\section*{Optimum chip area of a hard-switched GaN leg from loss readings}

\subsection*{The readings}

The high-frequency leg of a totem-pole rectifier consists of two identical GaN transistors in series across the bus, with the input inductor connected to their midpoint. Five such legs differ in the active area $A$ of each transistor. They run at a bus voltage $V=400$~V and a switching frequency $f=100$~kHz. The rms inductor current, taken over a line cycle, is $I=12$~A. The table gives the mean loss $P$ of both transistors together. The readings are made for this exercise and describe a model device.

\begin{center}
\begin{tabular}{lccccc}
Leg $i$ & 1 & 2 & 3 & 4 & 5 \\
\hline
$A_i$ (mm$^2$) & 3 & 5 & 8 & 14 & 24 \\
$P_i$ (W) & 16.9 & 11.2 & 9.4 & 9.3 & 12.6 \\
\end{tabular}
\end{center}

The $N=5$ readings have independent relative errors of zero mean and standard deviation $\varepsilon=2\,\%$, rounding included. The values of $A_i$, $I$, $V$ and $f$ are taken as free of error. We seek the specific on-resistance $r$, the specific output charge $s$, the area of least loss and that loss, each with its uncertainty.

\subsection*{The loss model}

The results hold under four premises.

\begin{enumerate}
\item A conducting transistor has the resistance $r/A$. Junction temperature and trap occupation are fixed, and $r$ is the same constant in all five legs.
\item Each transistor has a lossless output capacitance $C(v)$, proportional to $A$, at drain--source voltage $v$. Its output charge is $Q=\int_0^V C(v)\,dv=sA$, so $s$ belongs to the stated bus voltage.
\item Each switching period has one hard edge, at which a channel turns on against the full bus voltage. At the other edge the inductor current recharges the capacitances with both channels off, without dissipation.
\item The edges take no time from conduction, and the inductor current transfers no charge during the hard edge. The model contains no loss other than conduction and capacitive recharging.
\end{enumerate}

One of the two channels carries the inductor current at any time, so the conduction loss of the leg is $I^2r/A$.

At the hard edge the voltage $v$ across the transistor that turns on falls from $V$ to zero, while the voltage across its partner rises as $V-v$. The channel carries the discharge current of its own capacitance and the charging current of its partner, together $-[C(v)+C(V-v)]\,dv/dt$. Multiplying by $v$ and integrating over the edge gives the dissipated energy
\begin{equation}
E=\int_0^V v\,[C(v)+C(V-v)]\,dv=\int_0^V [v+(V-v)]\,C(v)\,dv=QV .
\end{equation}
The middle step replaces $v$ by $V-v$ in the second term, and it holds for any shape of $C(v)$. With one hard edge per period, the loss of the leg is
\begin{equation}
P(A)=\frac{I^2r}{A}+fsVA .
\label{eq:loss}
\end{equation}
The transistors exchange roles between the two half-cycles of the line. For symmetric half-cycles each therefore dissipates $P/2$ on average.

\subsection*{The optimum}

The derivative $dP/dA=-I^2r/A^2+fsV$ has one zero for positive $A$, and the second derivative $2I^2r/A^3$ is positive. The loss is thus least at the area $A_*$, where it takes the value $P_*$:
\begin{equation}
A_*=I\sqrt{\frac{r}{fsV}},\qquad P_*=2I\sqrt{rsVf}.
\label{eq:opt}
\end{equation}
There the conduction and switching parts are equal, each being $I\sqrt{rsVf}$. At a given operating point the ratio $r/s$ fixes the best area and the product $rs$ fixes the least loss. In these variables Eq.~\eqref{eq:loss} becomes
\begin{equation}
P(A)=\frac{P_*}{2}\left(\frac{A_*}{A}+\frac{A}{A_*}\right)=P_*\cosh\!\left(\ln\frac{A}{A_*}\right).
\label{eq:cosh}
\end{equation}

\subsection*{Inferring the parameters}

Because the readings share one relative uncertainty, we minimise the sum of squared relative residuals $1-P(A_i)/P_i$. With $x_i=I^2/(A_iP_i)$ and $y_i=fVA_i/P_i$, the quantity to minimise is
\begin{equation}
\chi^2=\frac{1}{\varepsilon^2}\sum_i(1-rx_i-sy_i)^2 .
\end{equation}
Write $S_x=\sum_i x_i$, $S_{xy}=\sum_i x_iy_i$, and likewise for the other sums. Setting the derivatives with respect to $r$ and $s$ to zero gives $rS_{xx}+sS_{xy}=S_x$ and $rS_{xy}+sS_{yy}=S_y$, with the solution
\begin{equation}
r=\frac{S_xS_{yy}-S_yS_{xy}}{S_{xx}S_{yy}-S_{xy}^2},\qquad
s=\frac{S_yS_{xx}-S_xS_{xy}}{S_{xx}S_{yy}-S_{xy}^2}.
\end{equation}
The readings yield $r=0.320\ \Omega\,\mathrm{mm}^2$ and $s=11.0$~nC/mm$^2$. The minimum is $\chi^2=2.6$, against an expectation of $N-2=3$ for a linear fit of two parameters. Equation~\eqref{eq:opt} then gives $A_*=10.2$~mm$^2$ and $P_*=9.00$~W. Each transistor of that area has an on-resistance of $0.0313\ \Omega$ and an output charge of 113~nC.

The area $A$ is varied in the figure, which compares the fitted loss with the five readings on logarithmic axes at $V=400$~V, $f=100$~kHz and $I=12$~A. The falling conduction part and the rising switching part cross at $A_*=10.2$~mm$^2$, where their sum has its minimum $P_*=9.00$~W. This minimum is broad and symmetric in $\ln(A/A_*)$, with three readings to its left and two to its right.

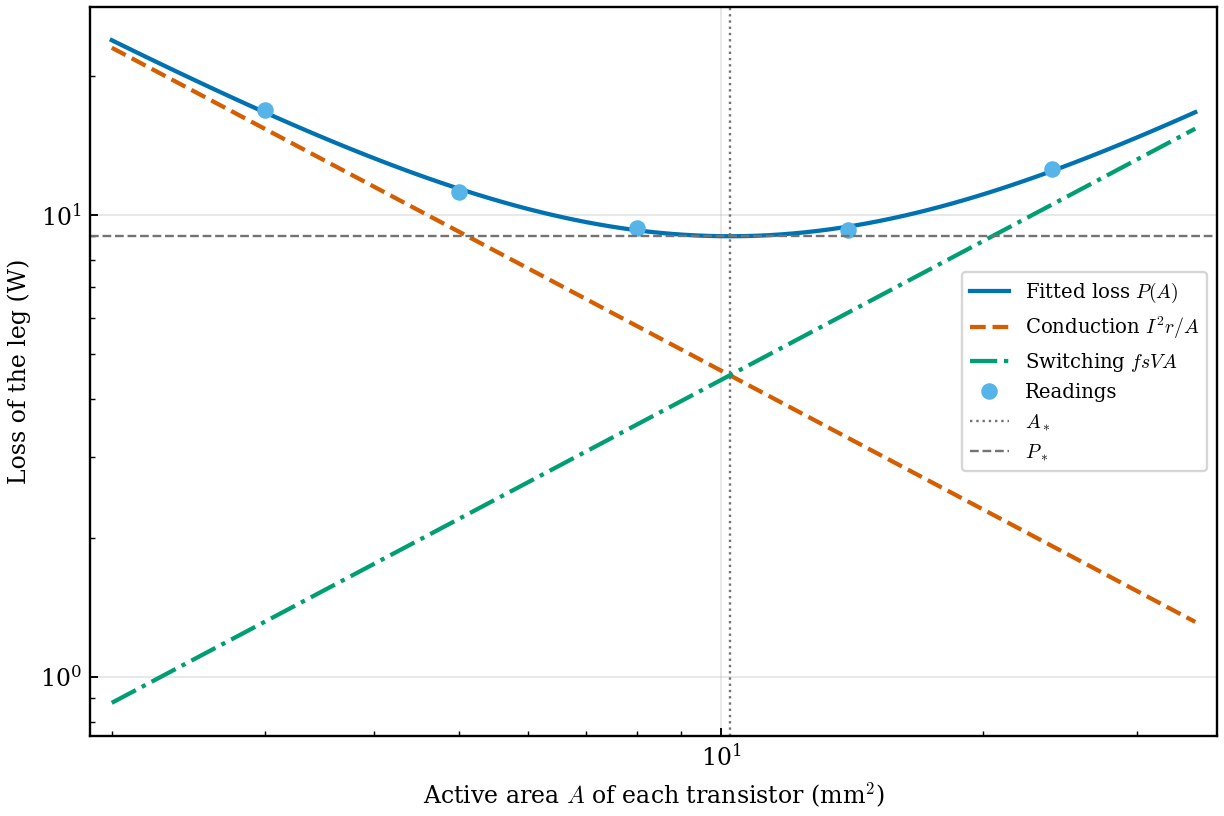

\subsection*{How random errors carry through}

Let $e_i$ be the relative error of reading $i$, and let $a=\delta\ln A_*$ and $p=\delta\ln P_*$ be the resulting errors of the fit. We work to first order in these quantities. Differentiating the logarithm of Eq.~\eqref{eq:cosh} gives
\begin{equation}
\delta\ln P(A_i)=p-t_ia,\qquad
t_i=\tanh\!\left(\ln\frac{A_i}{A_*}\right)=\frac{A_i^2-A_*^2}{A_i^2+A_*^2}.
\end{equation}
The number $t_i$ is the switching share of the loss minus the conduction share. Evaluated at the fitted parameters, the two parts and $t_i$ are as follows.

\begin{center}
\begin{tabular}{lccccc}
Leg $i$ & 1 & 2 & 3 & 4 & 5 \\
\hline
Conduction (W) & 15.36 & 9.22 & 5.76 & 3.29 & 1.92 \\
Switching (W) & 1.32 & 2.20 & 3.52 & 6.16 & 10.55 \\
$t_i$ & $-0.842$ & $-0.615$ & $-0.242$ & $0.303$ & $0.692$ \\
\end{tabular}
\end{center}

The relative residual becomes $e_i-p+t_ia$, so the fit reduces to a straight-line regression of $e_i$ on $t_i$, with intercept $p$ and slope $-a$. With a bar for the mean over the legs and $T=\sum_i(t_i-\bar t)^2$, its solution is
\begin{equation}
a=-\frac{1}{T}\sum_i(t_i-\bar t)\,e_i,\qquad p=\bar e+\bar t\,a .
\label{eq:shift}
\end{equation}
The mean $\bar e$ has variance $\varepsilon^2/N$. It is uncorrelated with $a$ because $\sum_i(t_i-\bar t)=0$. The relative standard uncertainties of $A_*$ and $P_*$ are therefore
\begin{equation}
\sigma_a=\frac{\varepsilon}{\sqrt T},\qquad
\sigma_p=\varepsilon\sqrt{\frac1N+\frac{\bar t^{\,2}}{T}} .
\label{eq:sigma}
\end{equation}
Equation~\eqref{eq:opt} implies $I^2r=P_*A_*/2$ and $fVs=P_*/(2A_*)$. Hence $\delta\ln r=p+a$ and $\delta\ln s=p-a$, and the relative uncertainties of $r$ and $s$ are
\begin{equation}
\sigma_r=\varepsilon\sqrt{\frac1N+\frac{(1+\bar t)^2}{T}},\qquad
\sigma_s=\varepsilon\sqrt{\frac1N+\frac{(1-\bar t)^2}{T}} .
\end{equation}
Here $\bar t=-0.141$ and $T=1.62$, which gives $\sigma_r=1.6\,\%$, $\sigma_s=2.0\,\%$, $\sigma_a=1.6\,\%$ and $\sigma_p=0.92\,\%$.

By Eq.~\eqref{eq:sigma}, the spread of the $t_i$ sets the precision of the best area. Since $|t_i|<1$, we have $T<N$ and $\sigma_a>\varepsilon/\sqrt N$. This bound is approached with equal numbers of chips far below and far above $A_*$. The two smallest chips alone would give $T=(t_1-t_2)^2/2$ and $\sigma_a=12\,\%$.

\subsection*{How systematic errors carry through}

A common gain error $g$ of the loss measurement makes every $e_i$ equal to $g$. Equation~\eqref{eq:shift} then gives $a=0$ and $p=g$: the inferred minimum loss takes over the gain error and the inferred area is unchanged.

A constant loss $P_0$ wrongly attributed to the transistors gives $e_i=P_0/P(A_i)$. For an assumed $P_0=0.3$~W, Eq.~\eqref{eq:shift} yields $a=-0.36\,\%$ and $p=2.7\,\%$. This offset shifts the area by less than its random uncertainty, but it shifts the minimum loss by more than its random uncertainty.

\subsection*{The design result}

With the random errors of the readings, the optimum of the model leg is
\begin{equation}
A_*=(10.24\pm 0.16)\ \mathrm{mm}^2,\qquad
P_*=(9.00\pm 0.08)\ \mathrm{W},
\end{equation}
where $A_*$ is the area of each transistor and $P_*$ is the loss of the pair.

A chip built to the inferred area misses the true optimum by the factor $\exp a$. By Eq.~\eqref{eq:cosh} its relative excess loss is $\cosh a-1$, or $a^2/2$ to leading order. The expected excess is thus $\sigma_a^2/2=0.012\,\%$. Conversely, an allowed relative excess $\eta$ admits all areas with $|\ln(A/A_*)|\le\mathrm{arcosh}(1+\eta)$. For $\eta=5\,\%$, the area of each transistor may lie between 7.5 and 14.0~mm$^2$.